# What the quanta cutoff does in a Dirac-oscillator calculation

The Dirac oscillator is a model in which a relativistic spin-½ particle of mass $m$ has its momentum $\mathbf p$ supplemented by a term linear in position. Its Hamiltonian couples the upper spinor component $\varphi$ to the lower one $\chi$ through $A=\boldsymbol\sigma\cdot(\mathbf p-im\omega\mathbf r)$, where $\omega$ is the oscillator frequency. To diagonalize it in a finite oscillator basis, we keep at most $M$ quanta in $\varphi$ and $M-1$ in $\chi$.

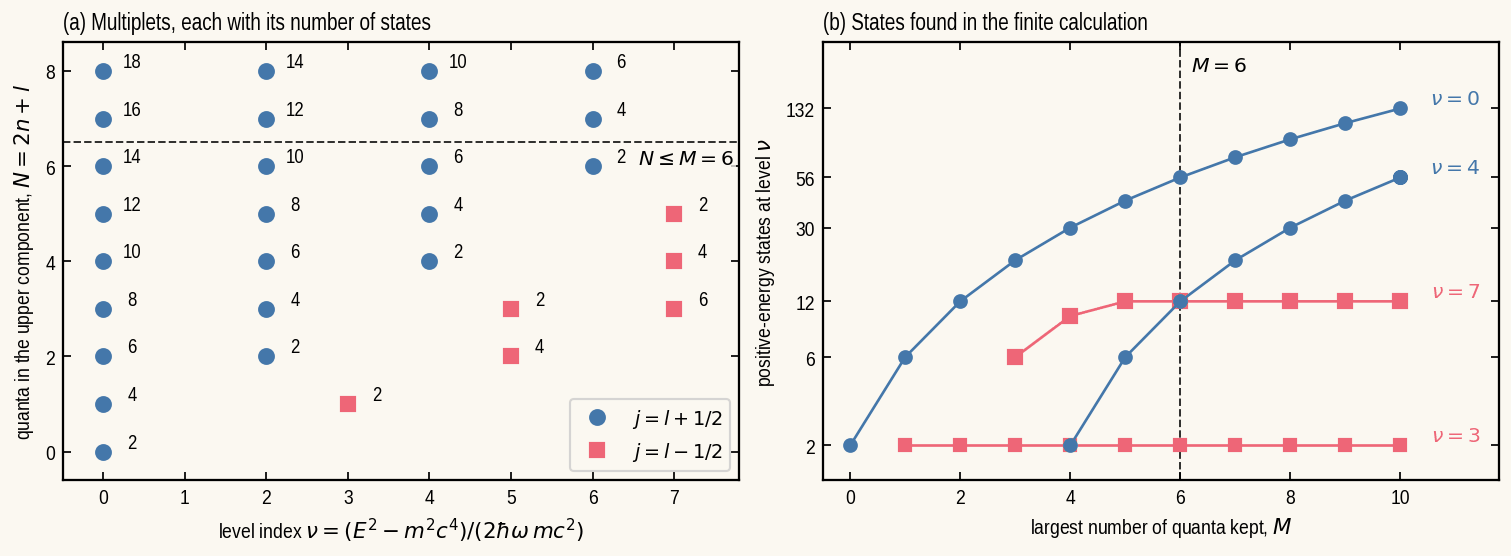

**Why the cutoff leaves energies exact.** $A$ is proportional to $\boldsymbol\sigma\cdot\mathbf a$, with $\mathbf a$ the oscillator lowering operators. It removes one quantum on the way from $\varphi$ to $\chi$, and $A^\dagger$ restores it. The Hamiltonian therefore never leaves the chosen space. Raising $M$ lifts the dashed line in (a) and admits new states, but shifts no level sideways.

The unequal cutoffs matter. If $\chi$ also kept $M$ quanta, its top shell would have no partners in $\varphi$ and would appear at $E=-mc^2$, where the full problem has no level.

**Why the columns differ.** Eliminating $\chi$ gives $E^2-m^2c^4=c^2A^\dagger A$, whose eigenvalues fix the level index

$$\nu=N-\boldsymbol\sigma\cdot\mathbf l .$$

Here $N=2n+l$, with $n$ and $l$ the radial and orbital quantum numbers of $\varphi$, and $j$ is the total angular momentum.

- For $j=l+\tfrac12$, $\boldsymbol\sigma\cdot\mathbf l=l$, so $\nu=N-l$. Each extra unit of $l$ costs one quantum, which the spin-orbit term returns. The blue columns climb without end, and their multiplets grow.
- For $j=l-\tfrac12$, $\boldsymbol\sigma\cdot\mathbf l=-(l+1)$, so $\nu=N+l+1$. At fixed $\nu$, more quanta now mean less $l$. Since $l\ge1$, the red columns stop at $N=\nu-2$, and their multiplets shrink on the way up.

**From columns to curves.** Each point in (b) is the sum of the labels in one column of (a) up to $N=M$. For a blue column this gives

$$(M-\nu+1)(M-\nu+2),\qquad M\ge\nu,$$

so the $\nu=4$ curve is the $\nu=0$ curve moved four steps right. Both bend over only because the axis is logarithmic: their increments keep growing. A red curve becomes truly flat at $M=\nu-2$, when its last multiplet has entered.

**How to choose $M$.** Follow the dashed line in (b) to where the $\nu=4$ and $\nu=7$ curves meet. In (a), the labels below the cutoff explain the meeting: both columns contain the same three numbers, in opposite order. One set is a complete level, the other a fragment of an infinite one, and the count at this $M$ cannot distinguish them. One more quantum does: only the blue count rises.

Convergence here thus concerns degeneracies, not energies. To complete every odd level up to $\nu=9$, $M=7$ suffices; no finite $M$ completes an even one.